# Dose shortfall from arc-truncated pulses

## Statement

A plasma-doping pulse has set length $t_p$. While it is on, arcs occur at constant hazard rate $h$, and an arc ends the pulse. With constant ion flux $\Phi$ up to that moment, the mean delivered dose is the fraction

$$
f(x)=\frac{1-e^{-x}}{x},\qquad x=ht_p,
$$

of the nominal dose $\Phi t_p$. For every $x>0$,

$$
1-\frac{x}{2}<f(x)<1-\frac{x}{2}+\frac{x^2}{6},
$$

so for rare arcs, $x\ll1$, the mean shortfall is $1-f\approx x/2$.

A model with two states, "on" and "ended", gives this fraction without approximation.

**Premises and conventions.**

- Each pulse starts in the on state, and the flux takes its full value at once.
- No ions arrive after an arc, and the lost part of the pulse is not repeated.
- The hazard rate $h$ is the probability per unit time of an arc, given that the pulse is still on. It is the same for all pulses.
- In phosphine, $\Phi$ counts phosphorus-bearing ions per area and time. Each is taken to carry one phosphorus atom, which stays in the wafer. The dose is the number of these atoms per area.

## The two-state model

With a single state, conservation of probability fixes the occupation at 1, so an arc could not change the flux. Two states are therefore the smallest choice. Let $p_1$ be the probability that the pulse is on and $p_0$ the probability that it has ended:

$$
\frac{d}{dt}\begin{pmatrix}p_1\\p_0\end{pmatrix}
=G\begin{pmatrix}p_1\\p_0\end{pmatrix},\qquad
G=\begin{pmatrix}-h&0\\h&0\end{pmatrix},\qquad
\begin{pmatrix}p_1\\p_0\end{pmatrix}_{t=0}=\begin{pmatrix}1\\0\end{pmatrix}.
$$

Multiplication gives $G^2=-hG$, hence $G^n=(-h)^{n-1}G$ for $n\ge1$. The exponential series then sums to

$$
e^{Gt}=1+\frac{1-e^{-ht}}{h}\,G .
$$

Its first column contains the solution, $p_1(t)=e^{-ht}$ and $p_0(t)=1-e^{-ht}$.

The mean flux at time $t$ is $\Phi p_1(t)$. The mean dose per pulse is therefore

$$
\langle D\rangle=\Phi\int_0^{t_p}e^{-ht}\,dt=\Phi\,\frac{1-e^{-ht_p}}{h}.
$$

Division by $\Phi t_p$ gives $f(x)$.

## Proof from the arc times

The same fraction follows from averaging over individual pulses. Let $T$ be the time at which the first arc would occur if the pulse had no set end. Constant hazard gives $T$ the probability density $he^{-ht}$. The pulse delivers ions for the time $\tau=\min(T,t_p)$. Pulses with an arc contribute the integral below, and complete pulses the last term:

$$
\langle\tau\rangle=\int_0^{t_p}t\,he^{-ht}\,dt+t_pe^{-ht_p}.
$$

Integration by parts turns the integral into $-t_pe^{-ht_p}+\int_0^{t_p}e^{-ht}dt$. The boundary term cancels the contribution of the complete pulses, which leaves

$$
\langle\tau\rangle=\frac{1-e^{-ht_p}}{h},\qquad \frac{\langle\tau\rangle}{t_p}=f(x).
$$

The two-state model and the average over arc times thus agree for every $h>0$ and $t_p>0$.

## Proof of the rare-arc bounds

For $u>0$, $e^{-u}>1-u$. Integrating this inequality from 0 to $u$ gives $1-e^{-u}>u-u^2/2$, so

$$
1-u<e^{-u}<1-u+\frac{u^2}{2}.
$$

Since $f(x)=\frac1x\int_0^xe^{-u}du$, averaging over $0<u<x$ gives the stated bounds.

The plot below shows $f(x)$ between its two bounds, as a function of $x=ht_p$ alone. The three curves merge for rare arcs and separate as $x$ grows. At $x=1$ the delivered fraction is 0.632, whereas the rare-arc form $1-x/2$ gives only 1/2.

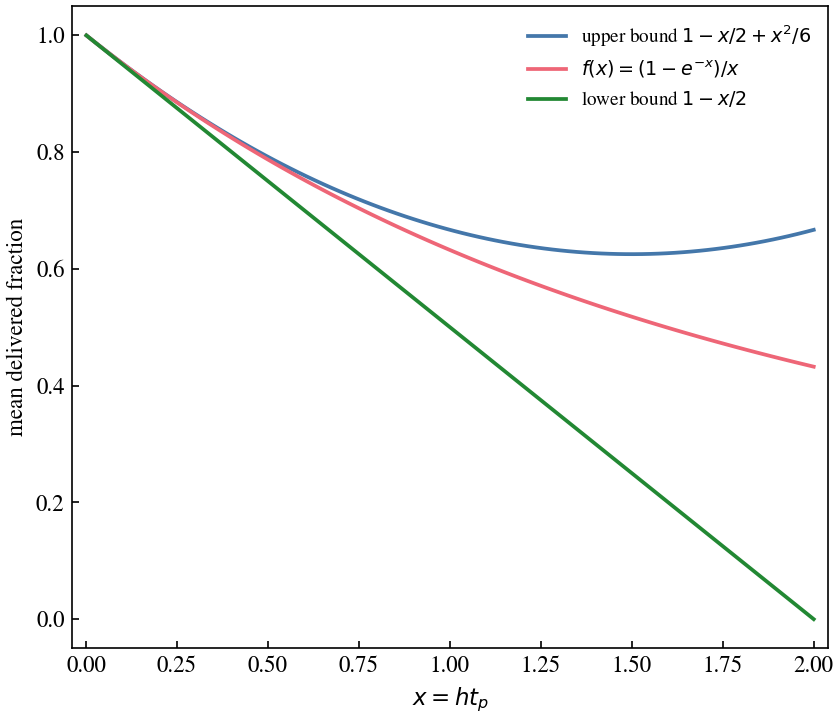

The factor $1/2$ reflects when the arcs occur. A pulse arcs with probability $q=1-e^{-x}$. Given that it arcs, it delivers the mean fraction

$$
m=\frac1x-\frac1{e^x-1}
$$

of its nominal dose. The density of arc times falls with time, so $m<1/2$, and $m\to1/2$ as $x\to0$. An arced pulse then loses half its dose on average. The two groups of pulses recombine to $f=(1-q)+qm$.

## Numbers for a phosphine process

Take pulses of 100 µs in phosphine with a freshly cleaned chamber. The model assumes a hazard rate of 500 s$^{-1}$ for this chamber state, a flux of 10¹⁶ cm$^{-2}$ s$^{-1}$ and a recipe of 1000 pulses. Then $x=$ 0.0500, and a pulse arcs with probability 4.88 %.

| Route to the delivered fraction | Value |
|---|---:|
| Two-state model, matrix exponential | 0.975412 |
| Average over arc times, numerical integral | 0.975412 |
| General formula $(1-e^{-x})/x$ | 0.975412 |
| Rare-arc form $1-x/2$ | 0.975000 |

For the first row, the delivered fraction $y$ is added to the two-state equations through $dy/ds=p_1$, with $s=t/t_p$ and $y(0)=0$. The value at $s=1$ is the mean delivered fraction.

The nominal dose of the recipe is 1.00 × 10¹⁵ cm$^{-2}$. The mean delivered dose is 9.754 × 10¹⁴ cm$^{-2}$, a shortfall of 2.46 %. These values belong to the model with its assumed hazard rate and flux.

## Consequences for dose control

**Pulse count.** Means add, so $N$ pulses deliver $fN\Phi t_p$ on average. To bring the mean up to the nominal dose of $N$ pulses, the recipe needs the smallest whole number $N'\ge N/f$. Here $N'=$ 1026.

**Arc count.** Since $x=-\ln(1-q)$, the delivered fraction can be written in terms of the arc probability per pulse alone:

$$
f=\frac{q}{-\ln(1-q)} .
$$

Under the stated premises, the fraction of pulses that arc thus serves as an estimate of $q$, and the individual arc times are not needed for the mean correction. In the example the expected number of arced pulses is 48.8 out of 1000.

**Spread.** The second moment of $\tau$ is $2\int_0^{t_p}te^{-ht}dt$. Subtracting $\langle\tau\rangle^2$ gives the variance. If the pulses are also statistically independent, the standard deviation of the total dose, relative to the nominal dose, is

$$
\frac{\sigma_D}{N\Phi t_p}=\frac{1}{x\sqrt N}\sqrt{1-2xe^{-x}-e^{-2x}} .
$$

For the example it is 0.398 %, which is smaller than the mean shortfall. At fixed $x$ the relative spread falls as $1/\sqrt N$, whereas the relative mean shortfall $1-f$ does not depend on $N$. Adding pulses to a recipe without correcting its nominal dose therefore averages out the random part and leaves the shortfall in place.